# Cosine-mode thermal impedance of a layered die

**Conventions.** The die fills $0<x<L$, $0<y<B$. The coordinate $z$ points down from the heated top face. $\theta$ is the steady temperature rise above the coolant, and $\varphi=-k\,\partial\theta/\partial z$ is the heat flux density, counted positive downward.

**Premises.** These hold for the whole page:

- The side walls are adiabatic.
- Each layer is uniform and isotropic, with a conductivity $k$ that does not depend on temperature.
- Heat enters through the top face, and no heat is released inside the layers.
- An interface has a uniform area-specific resistance $R$, so the temperature drops by $R\varphi$ across it.
- The base obeys $\varphi=h\theta$ with a uniform coefficient $h$.

## Problem 1. Decouple the lateral modes

Show that each product of cosines obeys its own one-dimensional equation in $z$, and that no interface or boundary condition mixes these products.

**Solution.** Let $C_{mn}=\cos(m\pi x/L)\cos(n\pi y/B)$ with $m,n=0,1,2,\dots$ These functions are orthogonal and complete on the die area, so the field is a sum

$$\theta(x,y,z)=\sum_{m,n}\theta_{mn}(z)\,C_{mn}(x,y).$$

In steady state each layer obeys $\nabla^2\theta=0$. Multiply this by $C_{mn}$ and integrate over the area. The $x$ part, integrated by parts twice, is

$$\int_0^L\frac{\partial^2\theta}{\partial x^2}C_{mn}\,dx=\left[\frac{\partial\theta}{\partial x}C_{mn}-\theta\frac{\partial C_{mn}}{\partial x}\right]_0^L-\left(\frac{m\pi}{L}\right)^2\int_0^L\theta\,C_{mn}\,dx .$$

The first boundary term vanishes because the walls are adiabatic. The second vanishes because $\sin(m\pi x/L)$ is zero at both walls. The $y$ part works in the same way, which leaves

$$\frac{d^2\theta_{mn}}{dz^2}=q^2\theta_{mn},\qquad q^2=\left(\frac{m\pi}{L}\right)^2+\left(\frac{n\pi}{B}\right)^2 .$$

Flux continuity, the drop $R\varphi$ and the base law $\varphi=h\theta$ are linear, and their coefficients do not depend on $x$ or $y$. Projection on $C_{mn}$ therefore turns each of them into the same relation between $\theta_{mn}$ and $\varphi_{mn}$ of that one mode. The modes are decoupled.

From here on the mode indexes are dropped. The **area-specific impedance** of a mode at a given depth is

$$Z=\frac{\theta}{\varphi},$$

with the unit m² K/W. Two rules follow at once:

- At the base, $Z=1/h$.
- On crossing an interface upward, $Z$ grows by $R$.

## Problem 2. Carry the impedance through one layer

A layer has thickness $d$ and conductivity $k$. The impedance at its lower face is $Z_b$. Find the impedance $Z_{top}$ at its upper face for a mode with $q>0$.

**Solution.** Put $z=0$ at the upper face and $z=d$ at the lower face, and define

$$Z_0=\frac{1}{kq},\qquad t=\tanh(qd).$$

Let $\varphi_b$ be the flux amplitude at the lower face. The solution of $\theta''=q^2\theta$ with $\theta(d)=Z_b\varphi_b$ and $-k\theta'(d)=\varphi_b$ is

$$\theta(z)=\varphi_b\left[Z_b\cosh q(d-z)+Z_0\sinh q(d-z)\right].$$

Its flux is

$$\varphi(z)=-k\frac{d\theta}{dz}=\varphi_b\left[\frac{Z_b}{Z_0}\sinh q(d-z)+\cosh q(d-z)\right].$$

Take the ratio at $z=0$ and divide numerator and denominator by $\cosh(qd)$:

$$\boxed{Z_{top}=Z_0\,\frac{Z_b+Z_0t}{Z_0+Z_bt}}$$

This is the recursion. Start with $1/h$ at the base, apply the boxed rule for each layer, add $R$ at each interface, and stop at the top face.

## Problem 3. Learn what the recursion does

Find (a) the limit $q\to0$, (b) the condition under which an added layer lowers the impedance, (c) how strongly the top face feels what lies below, and (d) the effect of cutting a layer into slices.

**Solution.**

**(a) Uniform mode.** As $q\to0$, $Z_0t\to d/k$ and $Z_bt/Z_0\to0$. Hence

$$Z_{top}\to Z_b+\frac{d}{k}.$$

The uniform mode sees the series sum of resistances. In code this mode needs its own branch, since $Z_0$ diverges there.

**(b) Raise or lower.** Subtracting $Z_b$ from the boxed rule gives

$$Z_{top}-Z_b=\frac{(Z_0^2-Z_b^2)\,t}{Z_0+Z_bt}.$$

The layer raises the impedance if $Z_b<Z_0$ and lowers it if $Z_b>Z_0$. In the second case the layer lets heat flow sideways from the hot to the cold half-waves of the mode, and this relieves the more resistive structure below.

**(c) Depth of view.** Define the reflection coefficient $\Gamma=(Z-Z_0)/(Z+Z_0)$, with the $Z_0$ of the layer. From the boxed rule,

$$Z_{top}-Z_0=\frac{Z_0(Z_b-Z_0)(1-t)}{Z_0+Z_bt},\qquad Z_{top}+Z_0=\frac{Z_0(Z_b+Z_0)(1+t)}{Z_0+Z_bt}.$$

Since $(1-t)/(1+t)=e^{-2qd}$, the ratio is

$$\Gamma_{top}=\Gamma_b\,e^{-2qd}.$$

For positive $Z_b$ we have $|\Gamma_b|<1$, so $Z_{top}$ tends to $Z_0$ as $qd$ grows, whatever lies below. The derivative says the same for small changes:

$$\frac{\partial Z_{top}}{\partial Z_b}=\frac{Z_0^2(1-t^2)}{(Z_0+Z_bt)^2}.$$

For $q>0$ it is positive and smaller than $1-t^2=1/\cosh^2(qd)$. Thus $Z_{top}$ rises with $Z_b$, but a mode of short wavelength passes on little of the change.

**(d) Slices.** Two slices of thicknesses $d_1$ and $d_2$ of the same material multiply $\Gamma$ by $e^{-2qd_1}e^{-2qd_2}=e^{-2q(d_1+d_2)}$. That is the factor of the uncut layer, so a uniform layer needs no mesh in depth.

## Problem 4. From impedances to the temperature of a heated strip

A strip of width $w$, centred at $x=L/2$ and running over the full length $B$, releases the power $P'$ per unit length uniformly over its area. Find the mean temperature rise $\bar\theta$ of the strip.

**Solution.** The source does not vary with $y$, so modes with $n\ge1$ are not excited. The mean of a cosine over the strip is

$$\frac1w\int_{(L-w)/2}^{(L+w)/2}\cos\frac{m\pi x}{L}\,dx=\cos\frac{m\pi}{2}\;\frac{\sin(m\pi w/2L)}{m\pi w/2L}.$$

It vanishes for odd $m$. For even $m=2j$ the first factor is $(-1)^j$, and we write

$$q_j=\frac{2\pi j}{L},\qquad s_j=\frac{\sin(\pi jw/L)}{\pi jw/L}.$$

The flux density on the strip is $P'/w$. Its cosine coefficients are

$$\varphi_0=\frac{P'}{L},\qquad \varphi_j=\frac2L\int_{(L-w)/2}^{(L+w)/2}\frac{P'}{w}\cos(q_jx)\,dx=\frac{2P'}{L}(-1)^js_j .$$

The surface temperature has the coefficients $Z(q_j)\varphi_j$. Averaging each cosine over the strip brings a second factor $(-1)^js_j$, and the signs cancel:

$$\boxed{\bar\theta=\frac{P'}{L}\left[Z(0)+2\sum_{j=1}^{\infty}s_j^2\,Z(q_j)\right]}$$

Here $Z(q)$ is the impedance at the top face, obtained from the recursion.

## Problem 5. Bound the truncation error

The sum is stopped after $j=J$. Bound the part of the square bracket that is lost.

**Solution.** Let the top layer have thickness $d_G$ and conductivity $k_G$. By Problem 3(c), $Z_{top}$ rises with $Z_b$. Its limit for $Z_b\to\infty$ is $Z_0/t$, so

$$Z(q_j)<\frac{L}{2\pi jk_G\tanh(q_jd_G)}<\frac{L}{2\pi jk_G\tanh(q_Jd_G)}\qquad(j>J).$$

Two more bounds are needed: $s_j^2\le L^2/(\pi jw)^2$, and $\sum_{j>J}j^{-3}<\int_J^\infty j^{-3}\,dj=1/(2J^2)$. Together they give

$$2\sum_{j>J}s_j^2Z(q_j)<\tau,\qquad \tau=\frac{L^3}{2\pi^3w^2k_GJ^2\tanh(q_Jd_G)} .$$

All lost terms are nonnegative, so the truncated sum lies below the full one by less than $\tau$. The bound contains no property of the layers under the top layer.

## Problem 6. GaN epilayer on a silicon carbide substrate

Apply the recursion to a GaN epilayer on a silicon carbide substrate that carries a heated strip. Find the mean rise of the strip and the share caused by the interface under the epilayer.

**Data.**

| Quantity | Value | Origin |
|---|---|---|
| die width $L$ | 1 mm | given |
| strip width $w$ | 40 µm | given |
| power per length $P'$ | 5 W/mm | given |
| GaN thickness $d_G$ | 2 µm | given |
| GaN conductivity $k_G$ | 210 W/(m K) | compiled value at 300 K, Toher 2017 |
| substrate thickness $d_S$ | 100 µm | given |
| substrate conductivity $k_S$ | 400 W/(m K) | assumed |
| interface resistance $R$ | 0.02 mm² K/W | assumed |
| base coefficient $h$ | 10 W/(cm² K) | assumed |

Both layers are treated as isotropic, and the conductivities are held fixed during heating. The temperatures below are results of this model.

**Solution.** For each $q_j$ the chain has three steps:

1. Start with $Z_b=1/h$ and apply the layer rule with $k_S$, $d_S$.
2. Add $R$.
3. Apply the layer rule with $k_G$, $d_G$.

For $j=0$ the layer rule is replaced by the addition of $d/k$. Four modes show the course of the calculation, with impedances in mm² K/W:

| $j$ | top of substrate | above the interface | top of GaN |
|---|---|---|---|
| 0 | 10.25 | 10.27 | 10.28 |
| 1 | 0.682 | 0.702 | 0.703 |
| 10 | 0.0398 | 0.0598 | 0.0630 |
| 100 | 0.00398 | 0.0240 | 0.00824 |

The table shows two effects from Problem 3.

- **The base fades from view.** On the way up through the substrate the reflection coefficient of the base is multiplied by $e^{-2q_jd_S}$. This factor is 0.285 for $j=1$ and 3.49 × 10⁻⁶ for $j=$ 10.
- **The epilayer changes its role.** In the rows $j=1$ and $j=$ 10 it raises the impedance. In the row $j=$ 100 the impedance below it exceeds $1/(k_Gq_j)$, and the epilayer lowers the impedance by lateral conduction.

The impedances above the interface and at the top of the GaN cross near $j=$ 18, where both equal $1/(k_Gq_j)$. They are plotted against $j$, taken as continuous, with the layer data fixed at the values listed above, among them $d_G=$ 2 µm and $R=$ 0.02 mm² K/W. Beyond the crossing the impedance above the interface levels off towards $R$, while the one at the top of the GaN keeps falling and approaches $1/(k_Gq_j)$.

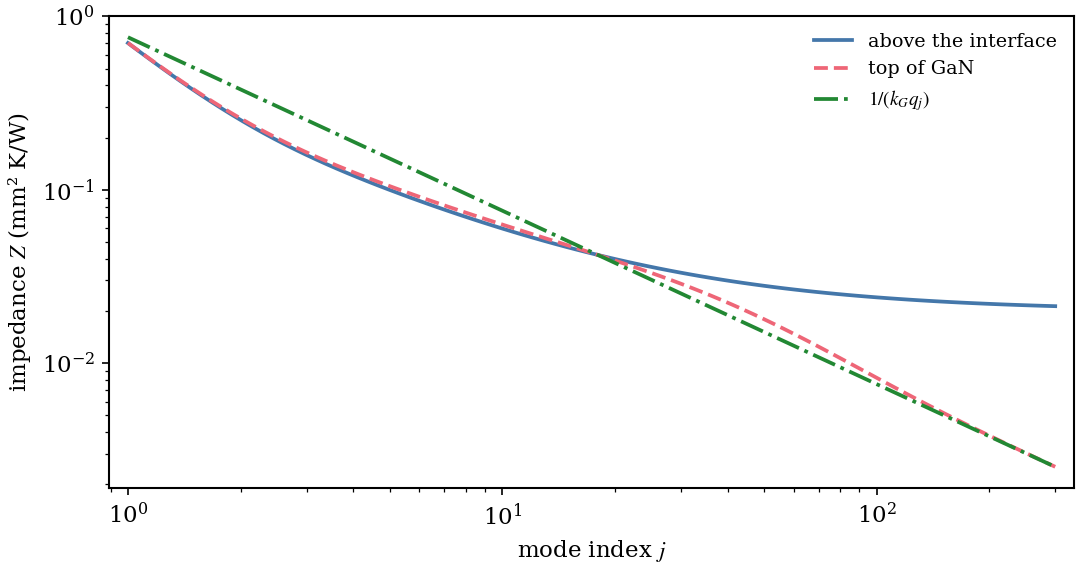

With $J=$ 300 the boxed sum of Problem 4 gives

$$\bar\theta=$$ 68.7 K.

The uniform mode contributes 51.4 K of this, and the modes with $j\ge1$ contribute 17.4 K. By Problem 5 the truncation hides less than 0.0027 K.

For the share of the interface, repeat the sum with $R=0$ and subtract. The interface costs 2.07 K. The truncation bound of Problem 5 does not depend on $R$, so it also limits the error of this difference.

A one-dimensional estimate that spreads the power over the whole die would give $P'R/L=$ 0.10 K for the interface. The mode sum gives more than ten times this estimate, because the interface lies close under the strip and is crossed by a concentrated flux. In this model the interface must therefore be kept in the modes with $j\ge1$, and adding its resistance to the uniform mode alone misses most of its effect.